\section*{Dynamic Child--Langmuir sheath expansion}

\subsection*{Statement}

A planar electrode faces a uniform plasma of singly charged ions with density $n_0$ and mass $M$. At $t=0$ the electrode potential steps to $-V_0$ relative to the plasma and stays there until the pulse ends at $t=t_p$. The sheath edge, measured from the electrode, then moves as
\begin{equation}
s(t)=s_0\left(1+\frac{2}{3}\,\omega_{pi}t\right)^{1/3},
\label{edge}
\end{equation}
and the current density of the ions that the edge uncovers is
\begin{equation}
J(t)=\frac{2}{9}\,e n_0u_0\left(1+\frac{2}{3}\,\omega_{pi}t\right)^{-2/3}.
\label{current}
\end{equation}
The three scales are
\begin{equation}
s_0=\sqrt{\frac{2\varepsilon_0V_0}{e n_0}},\qquad
u_0=\sqrt{\frac{2eV_0}{M}},\qquad
\omega_{pi}=\sqrt{\frac{e^2n_0}{\varepsilon_0M}}=\frac{u_0}{s_0}.
\label{scales}
\end{equation}
Here $e>0$, $V_0>0$, and $J$ is positive towards the electrode. SI units are used.

The premises are:
\begin{itemize}
\item The electrons leave the sheath at once, so that the expansion starts from the ion-matrix sheath, $s(0)=s_0$.
\item The ions cross the sheath without collisions, starting from rest at the edge.
\item The sheath is quasi-static: at each instant the current obeys the steady Child--Langmuir law for the momentary thickness $s$.
\item The plasma ahead of the edge keeps the density $n_0$, and its drift towards the edge (the Bohm drift) is set to zero.
\end{itemize}

The number of ions uncovered per unit area after $t=0$ is
\begin{equation}
N=n_0\,[s(t_p)-s_0].
\label{dose}
\end{equation}
It leaves out the ions that lie inside $s_0$ at the start.

\subsection*{The question}

A model hydrogen plasma contains H$^+$ as its single ion species, with mass 1.008 amu and an assumed density of 5 × 10⁹ cm$^{-3}$. The electrode is pulsed to 40 kV for 5 $\mu$s. How do the final sheath thickness $s(t_p)$, the final current density $J(t_p)$ and the uncovered number $N$ respond to each of the following changes, all other conditions being kept?
\begin{itemize}
\item[A.] The pulse is lengthened to 10 $\mu$s.
\item[B.] The plasma density is doubled.
\item[C.] The voltage is lowered to 20 kV.
\item[D.] H$^+$ is replaced by H$_3^+$ at the same ion density, with three times the mass.
\item[E.] Changes B and C are made together.
\item[F.] The plasma ions are given a Bohm drift towards the edge.
\end{itemize}

\subsection*{Answer in brief}

For A to E the new value divided by the old one lies between these bounds, whatever the starting values of $n_0$, $M$ and $t_p$:

\begin{center}
\begin{tabular}{llll}
Change & $s(t_p)$ & $J(t_p)$ & $N$\\
\hline
A & $1$ to $2^{1/3}$ & $2^{-2/3}$ to $1$ & $2^{1/3}$ to $2$\\
B & $2^{-1/2}$ to $2^{-1/3}$ & $2^{2/3}$ to $2$ & $2^{2/3}$ to $2$\\
C & $2^{-1/2}$ & $2^{-1/2}$ & $2^{-1/2}$\\
D & $3^{-1/6}$ to $1$ & $3^{-1/2}$ to $3^{-1/6}$ & $3^{-1/2}$ to $3^{-1/6}$\\
E & $2^{-1}$ to $2^{-5/6}$ & $2^{1/6}$ to $2^{1/2}$ & $2^{1/6}$ to $2^{1/2}$\\
\end{tabular}
\end{center}

Change F makes the sheath thinner and raises both $J(t_p)$ and $N$. The law is proved first, then the signs and bounds by reasoning, then the sizes by calculation.

\subsection*{Proof of the law}

\textbf{Initial thickness.} Let $x$ be the distance from the sheath edge towards the electrode and $\phi(x)$ the potential drop from the edge, with $\phi(0)=\phi'(0)=0$. Before the ions move, their charge density is $en_0$, and Poisson's equation $\phi''=en_0/\varepsilon_0$ gives $\phi=en_0x^2/(2\varepsilon_0)$. Setting $\phi(s_0)=V_0$ yields $s_0$ in (\ref{scales}).

\textbf{Child--Langmuir law.} In the quasi-static sheath an ion has the speed $\sqrt{2e\phi/M}$, and the current density $J$ does not depend on $x$. Poisson's equation becomes
\begin{equation}
\phi''=\kappa\,\phi^{-1/2},\qquad \kappa=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2e}} .
\end{equation}
Multiplication by $2\phi'$ and integration from the edge give $\phi'^2=4\kappa\,\phi^{1/2}$. Taking the root and integrating again gives $\frac{4}{3}\phi^{3/4}=2\kappa^{1/2}x$. With $\phi(s)=V_0$ this means $\kappa=4V_0^{3/2}/(9s^2)$, so that
\begin{equation}
J=\frac{4}{9}\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s^2}.
\label{child}
\end{equation}

\textbf{Motion of the edge.} When the edge advances by $ds$ into plasma at rest, it uncovers the charge $en_0\,ds$ per unit area. Supply and Child--Langmuir current must agree:
\begin{equation}
en_0\frac{ds}{dt}=J
\quad\Longrightarrow\quad
\frac{ds}{dt}=\frac{2}{9}\,u_0\,\frac{s_0^2}{s^2}.
\label{ode}
\end{equation}
The second form follows by inserting $s_0^2$ and $u_0$ from (\ref{scales}) into (\ref{child}). Separation of variables gives
\begin{equation}
s^3-s_0^3=\frac{2}{3}\,s_0^2u_0t .
\end{equation}
Division by $s_0^3$ and $u_0/s_0=\omega_{pi}$ give (\ref{edge}). Its derivative, multiplied by $en_0$, is (\ref{current}), and the time integral of $J/e$ is (\ref{dose}).

\textbf{The quasi-static premise.} The potential found above is $\phi=V_0(x/s)^{4/3}$, so an ion at $x$ has the speed $u_0(x/s)^{2/3}$ and crosses a sheath of fixed thickness in the time $3s/u_0$. At its momentary speed the edge advances during this time by the fraction
\begin{equation}
\frac{3}{u_0}\frac{ds}{dt}=\frac{2}{3}\,\frac{s_0^2}{s^2}
\label{quasi}
\end{equation}
of the thickness. The fraction is $2/3$ at $t=0$, so the quasi-static law is a model premise there, and it falls as the sheath grows. At the end of the pulse in the question it is 0.0145.

\subsection*{Signs and bounds by reasoning}

Define the expansion number and the expansion ratio
\begin{equation}
a=\frac{2}{3}\,\omega_{pi}t_p,\qquad y=\frac{s(t_p)}{s_0}=(1+a)^{1/3}.
\end{equation}
Then $s(t_p)=s_0y$, $J(t_p)=\frac{2}{9}en_0u_0y^{-2}$ and $N=n_0s_0(y-1)$. Changes A to E act through the prefactors, through $a$, or through both; $a$ varies as $t_p\,n_0^{1/2}M^{-1/2}$.

If a change turns $a$ into $a'$, the quotient $(1+a')/(1+a)$ lies between $1$ and $a'/a$. This supplies the bounds for $s$ and $J$. For $N$ the logarithmic slope of $y-1$ is needed:
\begin{equation}
g=\frac{d\ln(y-1)}{d\ln a}=\frac{1}{3}\left(1+\frac{1}{y}+\frac{1}{y^2}\right),
\qquad \frac{1}{3}<g<1 .
\label{slope}
\end{equation}
It follows from $a=y^3-1$, which gives $g=(y^3-1)/[3y^2(y-1)]$.

\textbf{A, longer pulse.} The edge moves outward throughout the pulse, so the sheath is thicker at the later end. The same voltage across a thicker sheath drives less current. The number $N$ grows because ions continue to be uncovered, but by less than the factor 2, since the second half of the pulse runs at a lower current than the first. With $a'=2a$, the bounds are those of the table.

\textbf{B, higher density.} A denser plasma provides the charge that screens $V_0$ within a shorter distance: $s_0$ falls as $n_0^{-1/2}$. The higher ion plasma frequency speeds up the relative expansion, which returns part of this reduction. Since $y$ rises by at most $2^{1/6}$, the thickness still falls. By (\ref{child}), the thinner sheath carries more current at the same voltage. In $N$ the factor $n_0s_0$ varies as $n_0^{1/2}$ and $y-1$ has the slope $g/2$ in $\ln n_0$. The total slope $(1+g)/2$ lies between $2/3$ and $1$.

\textbf{C, lower voltage.} The ion plasma frequency does not contain $V_0$. A lower voltage shortens $s_0$ and reduces $u_0$ by the same factor, so the edge has a shorter scale to cover and covers it at a proportionally lower speed. Hence $a$ and $y$ stay as they were, and $s$, $J$ and $N$ all scale as $V_0^{1/2}$ at every instant.

\textbf{D, heavier ion.} The matrix sheath contains no inertia, so $s_0$ is unchanged. Heavier ions leave more slowly, the edge advances more slowly, and the final sheath is thinner. Two effects compete in the final current: the larger mass lowers the Child--Langmuir current as $M^{-1/2}$, while the thinner sheath raises it. The second effect contributes a factor $y^{-2}$ that rises by at most $3^{1/3}$, so the mass wins and the current falls. The number $N$ has the slope $-g/2$ in $\ln M$ and falls as well.

\textbf{E, higher density and lower voltage.} Both changes thin the sheath. For the current they oppose each other. The voltage change contributes the factor $2^{-1/2}$ and the density change at least $2^{2/3}$. Their product is at least $2^{1/6}$, so the density wins. The same comparison holds for $N$.

\textbf{F, Bohm drift.} Let the plasma ions stream towards the edge with speed $u_B$. They then deliver part of the current that the edge had to uncover by its own motion:
\begin{equation}
en_0\left(\frac{ds}{dt}+u_B\right)=J
\quad\Longrightarrow\quad
\frac{ds}{dt}=\frac{2}{9}\,u_0\,\frac{s_0^2}{s^2}-u_B .
\label{drift}
\end{equation}
At each thickness $ds/dt$ is smaller than without drift, so $s(t)$ is smaller at every $t>0$. Equation (\ref{child}) then gives a larger $J(t)$ at every $t>0$. With the drift included, $N$ denotes the time integral of $J/e$, and it is larger too.

\subsection*{Sizes by calculation}

For the unchanged conditions the scales are $s_0=$ 2.97 cm, $u_0=$ 2770 km/s and $\omega_{pi}t_p=$ 465. The expansion number is $a=$ 310, and the expansion ratio is $y=$ 6.78. It follows that
\begin{itemize}
\item the final thickness is $s(t_p)=$ 20.2 cm,
\item the current density falls from 493 A/m$^2$ at $t=0$ to 10.7 A/m$^2$ at $t_p$,
\item the uncovered number is $N=$ 8.59 × 10¹⁰ cm$^{-2}$.
\end{itemize}
These values rest on the assumed density and belong to the model.

Let $f_t$, $f_n$, $f_V$ and $f_M$ be the factors by which $t_p$, $n_0$, $V_0$ and $M$ change. Then $a'=a\,f_t\sqrt{f_n/f_M}$, $y'=(1+a')^{1/3}$, and
\begin{equation}
\frac{s'}{s}=\sqrt{\frac{f_V}{f_n}}\;\frac{y'}{y},\qquad
\frac{J'}{J}=f_n\sqrt{\frac{f_V}{f_M}}\left(\frac{y}{y'}\right)^{2},\qquad
\frac{N'}{N}=\sqrt{f_nf_V}\;\frac{y'-1}{y-1}.
\label{ratios}
\end{equation}

For change F, define $c=\sqrt{2u_0/(9u_B)}$. By (\ref{drift}) the edge would come to rest at $s=c\,s_0$. With $z=s(t_p)/s_0$, separation of variables for $c>1$ gives
\begin{equation}
\frac{u_Bt_p}{s_0}=\int_1^{z}\frac{\zeta^2\,d\zeta}{c^2-\zeta^2}
=c\left(\mathrm{artanh}\,\frac{z}{c}-\mathrm{artanh}\,\frac{1}{c}\right)-z+1 ,
\label{implicit}
\end{equation}
which is solved for $z$. The three quotients are
\begin{equation}
\frac{s'}{s}=\frac{z}{y},\qquad
\frac{J'}{J}=\left(\frac{y}{z}\right)^2,\qquad
\frac{N'}{N}=\frac{z-1+u_Bt_p/s_0}{y-1}.
\end{equation}
The Bohm speed is $u_B=\sqrt{k_BT_e/M}$. For an assumed cold-electron plasma with $k_BT_e=$ 0.1 eV it is 3.09 km/s, and $c=$ 14.1.

\begin{center}
\begin{tabular}{lllll}
Change & $s'(t_p)$ in cm & $s'/s$ & $J'/J$ & $N'/N$\\
\hline
A, longer pulse & 25.4 & 1.26 & 0.631 & 1.30\\
B, double density & 16.0 & 0.793 & 1.59 & 1.62\\
C, lower voltage & 14.2 & 0.707 & 0.707 & 0.707\\
D, H$_3^+$ ions & 16.8 & 0.833 & 0.831 & 0.804\\
E, B and C together & 11.3 & 0.561 & 1.12 & 1.14\\
F, Bohm drift & 19.2 & 0.955 & 1.10 & 1.04\\
\end{tabular}
\end{center}

Every sign agrees with the reasoning, and the entries for A to E lie within their bounds. For F the thickness and the uncovered number each change by less than a tenth at the assumed electron temperature.

The expansion number $a$ before the change is varied in the plot of $N'/N$ for changes A, B and D, with the factors held at $f_t=2$, $f_n=2$ and $f_M=3$, respectively. Doubling the pulse length or the density has nearly the same effect at small $a$, but at large $a$ the higher density uncovers clearly more ions than the longer pulse. The quotient for the heavier ion rises with $a$ but stays below 1, and at the model value $a=$ 310 all three curves are already close to their large-$a$ bounds.

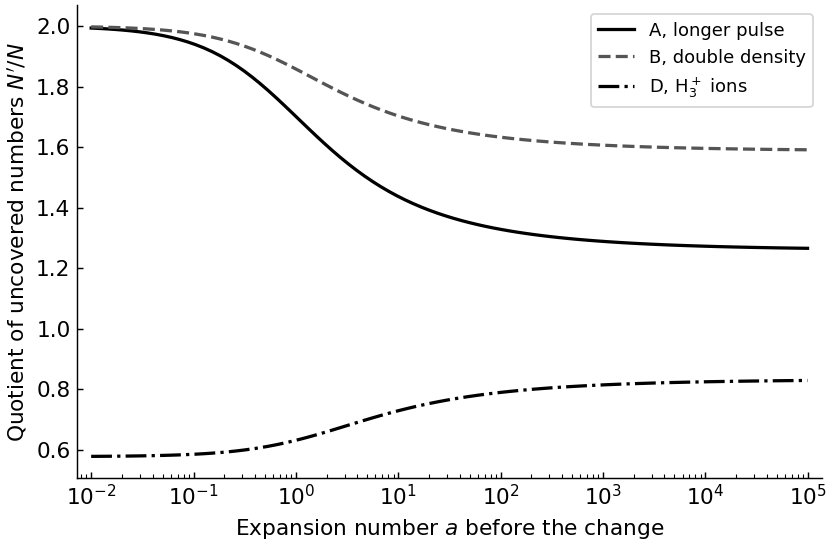

\subsection*{Consequences for dose control}

\textbf{Pulse length against pulse count.} Two pulses of 5 $\mu$s, each starting from a restored uniform plasma, uncover twice the number $N$. One pulse of 10 $\mu$s uncovers 1.30 $N$. At equal total time under voltage, the shorter pulses uncover more ions, because each one begins again with a thin sheath and a high current.

\textbf{Ions against nuclei.} Change D lowers the number of uncovered ions, but each H$_3^+$ ion carries three hydrogen nuclei. The number of uncovered nuclei therefore changes by the factor $3N'/N=$ 2.41. The uncovered ion charge therefore decreases while the number of uncovered hydrogen nuclei increases.

\textbf{Voltage correction.} At fixed $n_0$, $M$ and $t_p$, the uncovered number per pulse scales as $V_0^{1/2}$. To keep the total uncovered number after change C, the pulse count must be multiplied by $2^{1/2}=$ 1.41.